**Question: Why does the threshold for striped walls in a D₂ layer carry a factor 4/π?**

I model the striped phase of a D₂ monolayer on graphite as a chain of molecular rows. The layer would like to be denser than the commensurate structure. With u the displacement of a row out of registry, the energy density is

(K/2)(u′ − δ)² + V[1 − cos(2πu/b)].

If I compare the commensurate layer (u = 0, energy Kδ²/2) with a uniformly compressed one (u′ = δ, average energy V), the two cross at δ = √2 √(V/K). My notes say instead that walls enter at δ_c = (4/π)√(V/K), and that at T = 0 their density then rises as 1/ln[1/(δ − δ_c)]. Where do the 4/π and the logarithm come from, and what do they give in numbers?

**Answer**

Your two trial states are both legitimate, but a third one has lower energy near the crossing: commensurate strips separated by narrow walls. Completing a square finds the minimum over all profiles u(x), and both results follow from it.

**Premises and conventions**

*Geometry.* Assume that the commensurate layer is the (√3×√3)R30° structure, with D₂ above one third of the hexagon centres. These centres form a triangular lattice with the graphite lattice constant a. Let x run along a lattice vector of length a. The molecules then form rows parallel to y, spaced 3a/2 apart, and the area per molecule is A = (3√3/2)a².

*Displacement.* A row with commensurate position x moves to x − u(x), so u′ > 0 means compression. Rows stay straight and move along x. All lengths along x, and all energies per area, refer to the commensurate positions. The misfit δ ≥ 0 is the compression the layer would adopt on a smooth substrate.

*Substrate potential.* Keep the six shortest reciprocal lattice vectors. Up to a constant, the potential is then proportional to

−[cos(2π(x + y/√3)/a) + cos(2π(x − y/√3)/a) + cos(4πy/(√3a))],

with a positive prefactor, so that the minima are at the hexagon centres. On the line y = 0 the bracket is 1 + 2cos(2πx/a). A row moving along x therefore feels V[1 − cos(2πu/b)] with b = a.

*Mechanics.* K and V are positive constants, u is a smooth function of x (continuum limit), and the layer is classical at T = 0. It has length X, with u(0) = 0 and u(X) = Nb. The integer N is free, and the layer chooses the N and the profile that minimise its energy. All energies F below are per unit length along y.

**Step 1: separate the misfit term**

Expand the elastic term:

(K/2)(u′ − δ)² = Ku′²/2 − Kδu′ + Kδ²/2.

The last piece integrates to F_C = Kδ²X/2, the energy of the commensurate state u = 0. The middle piece integrates to −KδNb, because ∫u′dx = Nb. Hence

F − F_C = ∫{Ku′²/2 + V[1 − cos(2πu/b)]}dx − KδNb.  (1)

The misfit rewards each step of u by b with an energy Kδb, whatever the shape of the step.

**Step 2: complete the square**

Choose any number g ≥ 0 and define

p(u) = √(2{V[1 − cos(2πu/b)] + g}/K).

Since Kp²/2 = V[1 − cos(2πu/b)] + g, the integrand in (1) equals

(K/2)(u′ − p)² + Kpu′ − g.

The function p has period b in u, so the integral of Kpu′ over x depends on the end points alone. It is N J(g), where

J(g) = K∫₀ᵇ p(u)du.

Therefore, for every profile and every g ≥ 0,

F − F_C = (K/2)∫(u′ − p)²dx + N[J(g) − Kδb] − gX.  (2)

**Step 3: one wall**

Set g = 0. With 1 − cos(2θ) = 2sin²θ, on 0 ≤ u ≤ b we get

p = 2√(V/K) sin(πu/b).

The integral of sin(πu/b) from 0 to b is 2b/π, so

W = J(0) = (4b/π)√(KV).  (3)

By the square in Step 2, a profile that climbs from u = 0 to u = b on an infinite line costs at least W, before the misfit reward is counted. The cost equals W when u′ = p. To solve this equation, put θ = πu/b. It becomes

θ′ = sin θ/ℓ, with ℓ = (b/2π)√(K/V).

Its solution centred at x = 0 is tan(θ/2) = exp(x/ℓ), or

u(x) = (2b/π) arctan[exp(x/ℓ)].  (4)

So W is the wall energy. The wall width, defined as the decay length of the exponential tails, is ℓ.

**Step 4: the threshold**

Balancing the cost W against the reward Kδb suggests

δ_c = W/(Kb) = (4/π)√(V/K).  (5)

To prove that no other profile does better below this value, take δ ≤ δ_c and consider each sign of N.

- N > 0: equation (2) with g = 0 gives F − F_C ≥ N(W − Kδb) ≥ 0.
- N = 0: the integrand in (1) is nonnegative and the reward vanishes, so F − F_C ≥ 0.
- N < 0: complete the square with −p in place of p. This gives F − F_C ≥ |N|(W + Kδb) > 0.

The commensurate state therefore has the lowest energy up to δ_c. Step 5 shows that above δ_c a state with walls lies lower.

This also settles your comparison. Since 4/π < √2, walls enter before the uniformly compressed layer reaches the energy of the commensurate one. A wall confines the energetically costly values of u to a narrow region, whereas the uniform layer visits all values of u equally.

**Step 5: the wall lattice above threshold**

Differentiating p² = 2{V[1 − cos(2πu/b)] + g}/K with respect to g gives dp/dg = 1/(Kp). Hence, for g > 0,

dJ/dg = ∫₀ᵇ du/p = L(g).  (6)

If u′ = p, then L(g) is the distance over which u advances by b, which is the wall spacing.

J is continuous and strictly increasing. It starts at W and grows without bound, because p ≥ √(2g/K). For each δ > δ_c there is thus one g > 0 that satisfies

J(g) = Kδb.  (7)

With this g the middle term of (2) vanishes for every N, leaving

F − F_C = (K/2)∫(u′ − p)²dx − gX ≥ −gX.

Let X be a multiple of L(g). The bound is then reached by u′ = p, a periodic array of walls with spacing L(g). Its energy is below F_C because g > 0. This proves that (5) is the threshold, and it also identifies the ground state above it.

**Step 6: explicit spacing**

Put θ = πu/b and k² = V/(V + g/2). After a shift of θ by π/2,

p = (2/k)√(V/K) √(1 − k²sin²θ).

Define the complete elliptic integrals, both taken from 0 to π/2:

𝒦(k) = ∫dθ/√(1 − k²sin²θ),
ℰ(k) = ∫√(1 − k²sin²θ)dθ.

A full period of u covers an interval π in θ, which is twice this range. Therefore

L = 2ℓk𝒦(k),  J = Wℰ(k)/k.

Condition (7) becomes

δ/δ_c = ℰ(k)/k.  (8)

Equation (8) fixes k for a given misfit, and k fixes the spacing.

**Step 7: the logarithm**

As δ falls to δ_c, g tends to 0 and k tends to 1. The standard limit of the first elliptic integral is 𝒦(k) = ln[4/√(1 − k²)] + o(1), where o(1) tends to zero. By (3) and the definition of ℓ, V = W/(8ℓ). Hence 1 − k² = g/[g + W/(4ℓ)], and

L = ℓ ln[4(W/ℓ)/g] + o(1)ℓ, or g ≃ 4(W/ℓ) exp(−L/ℓ).  (9)

The sign ≃ means that the ratio of the two sides tends to 1. Now integrate (6) from 0 to g:

J(g) − W = ℓg{ln[4(W/ℓ)/g] + 1} + o(g) = g(L + ℓ) + o(g).  (10)

The meaning is visible in the energy of one period without the misfit reward. By Step 2 with u′ = p, this energy is J − gL. Equations (9) and (10) turn it into

J − gL ≃ W + 4 exp(−L/ℓ) W,

where the correction to W is accurate to leading order. The second term is a repulsion between neighbouring walls, and it decays exponentially with their spacing.

By (7) and (5), J(g) − W = Kb(δ − δ_c). Divide (10) by W = Kbδ_c and use (9) for g:

ε ≡ (δ − δ_c)/δ_c ≃ 4(1 + L/ℓ) exp(−L/ℓ).  (11)

Taking logarithms,

ln(1/ε) = L/ℓ − ln[4(1 + L/ℓ)] + o(1).

As L/ℓ grows without bound, the second term divided by L/ℓ tends to zero. So L/ℓ ≃ ln(1/ε). Replacing ε by δ − δ_c shifts the logarithm by the constant ln δ_c, which does not change the leading behaviour. The wall density is therefore

1/L ≃ 1/{ℓ ln[1/(δ − δ_c)]}.  (12)

It starts from zero, so the transition is continuous. Its initial slope is infinite, because (1/L)/ε grows without bound as ε → 0.

**Numbers for a model D₂ layer on graphite**

For the substrate period take b = a = 2.461 Å, the compiled lattice constant of graphite at 300 K (listed by Wikipedia). The two energies per molecule are assumed model parameters: VA = 0.5 meV for the substrate and KA = 300 meV for the stiffness. The results below belong to this model.

- Wall width: ℓ = (b/2π)√(K/V) = 9.59 Å.
- Wall energy per unit length: W = (4b/π)√(KV) = 2.44 meV/Å.
- Threshold misfit: δ_c = (4/π)√(V/K) = 0.0520.
- Your uniform-layer estimate: √2 √(V/K) = 0.0577.

Now let the misfit exceed the threshold by the fraction ε = 0.01. Solving (8) numerically gives L/ℓ = 8.20, hence L = 78.7 Å, or 21.3 molecular rows per wall. Each wall compresses the layer by b, so the repeat distance measured on the graphite is L − b = 76.3 Å.

The near-threshold formula (11) gives L/ℓ = 8.21. The bare logarithm ln(1/ε) gives 4.61, which is smaller because it drops the term ln[4(1 + L/ℓ)]. For numbers at this misfit, use (8) or (11) and keep (12) for the limiting law.

How well do the two approximations give the wall spacing as the misfit approaches the threshold? The plot shows L/ℓ against ε on a logarithmic axis; in these units the curves do not depend on K, V or b. Formula (11) stays close to the full result (8) and separates slightly from it only at the largest misfits, while the bare logarithm lies well below both throughout.

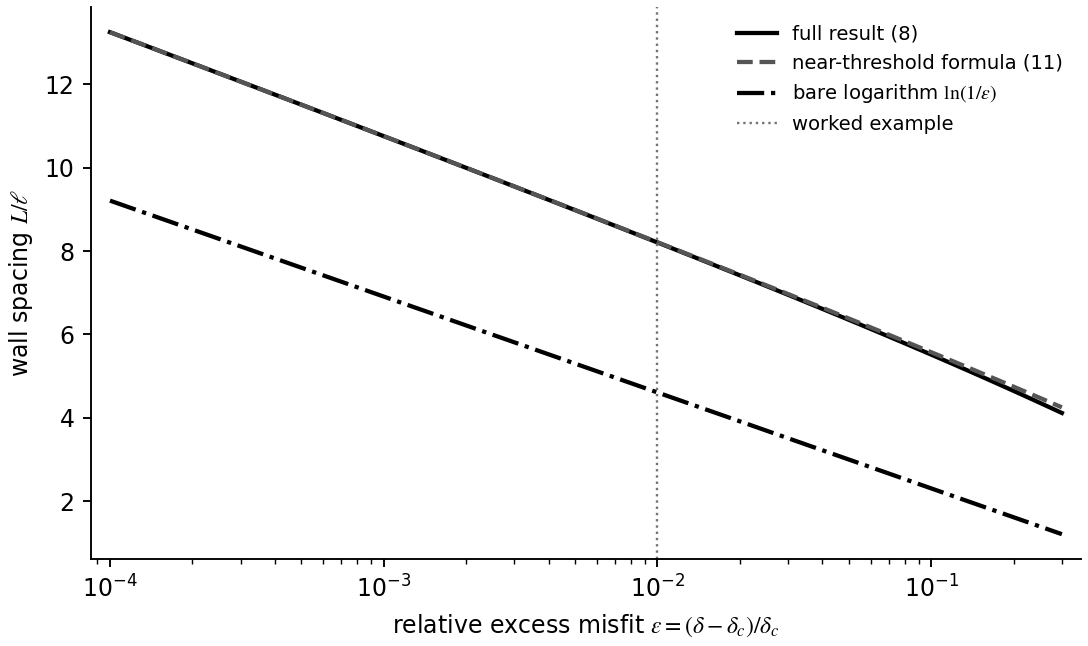

The average compression is b/L = 0.0313, already more than half of δ_c. That is the steep logarithmic rise in practice: a misfit slightly above threshold fills the model layer with closely spaced walls.